# How to read a branch diagram with an error panel

A figure of this type answers two questions: does the simple formula find the state at all, and if so, how accurately?

The example is a model ferroelectric stack with round parameter values, not a particular material. Layer A is 4 nm thick, layer B has thickness $l$, and the electrodes are short-circuited. The full model lets the layers polarize differently. The averaged model gives both the same polarization, equal to the displacement $D$, which leaves a formula you can use by hand:

$$D^2=\frac{32-l\pm\sqrt{(32-l)^2-640(l-1)}}{800}$$

Here $l$ is in nm and $D$ in C/m². Plus gives the polar state; minus gives the saddle, the top of the energy barrier between the polar and nonpolar states. Both models assume uniform layers, without domains.

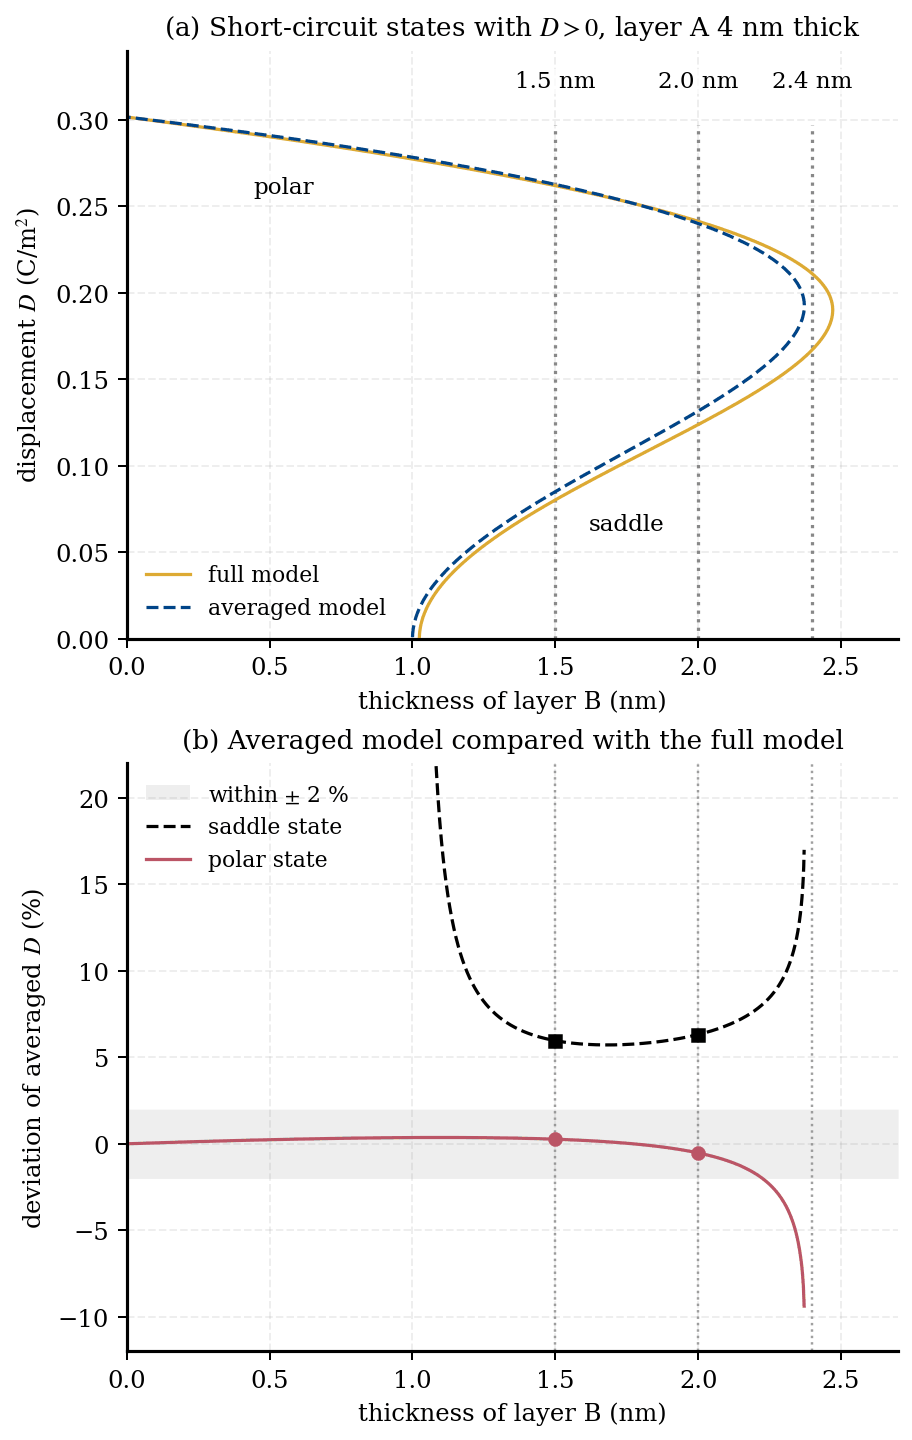

**Step 1. Count states along a vertical line.**
In panel (a), follow the dotted line at 2.0 nm upwards. It meets each model's curve twice, first at the saddle and then at the polar state. Now do the same at 2.4 nm. Only one of the two models still has crossings there, so for the other there is no error to calculate: the state itself is missing.

**Step 2. Turn a gap into a percentage.**
Return to 2.0 nm. On the lower branch, the dashed curve is at about 0.132 C/m² and the solid one at about 0.124 C/m². The deviation is

$$\frac{0.132-0.124}{0.124}\approx 6\,\%.$$

Check this against the black square in panel (b). The salmon circle below it gives the polar state's error at the same thickness. One formula can therefore be good for one state and poor for another.

**Step 3. Set a tolerance and find the range.**
Take 2 %, the grey band. Follow the salmon curve from the left until it leaves the band: this happens at about 2.2 nm. The black curve never enters the band, even at its lowest point.

**Step 4. Ask why the errors grow at the ends.**
Each curve in panel (a) turns back at its right-hand tip, where it runs vertically. Near there, a small sideways offset between the models becomes a large difference in $D$. The tips are only about 0.1 nm apart, some 4 % of the thickness, yet the polar error reaches about 9 % before the dashed curve ends.

The black curve's steep rise on the left starts in the same way. Both saddle branches leave $D=0$ vertically, about 0.02 nm apart, so the gap in $D$ widens towards that end. The percentage rises faster still, because this growing gap is divided by the full model's $D$, which goes to zero.

**The result for this stack**

| Wanted | Is the averaged formula within 2 %? |
|---|---|
| Polar $D$ | Yes, for $l$ from 0 to about 2.2 nm |
| Saddle $D$ | No, at no thickness |
| Whether a polar state exists near the tips | Use the full model |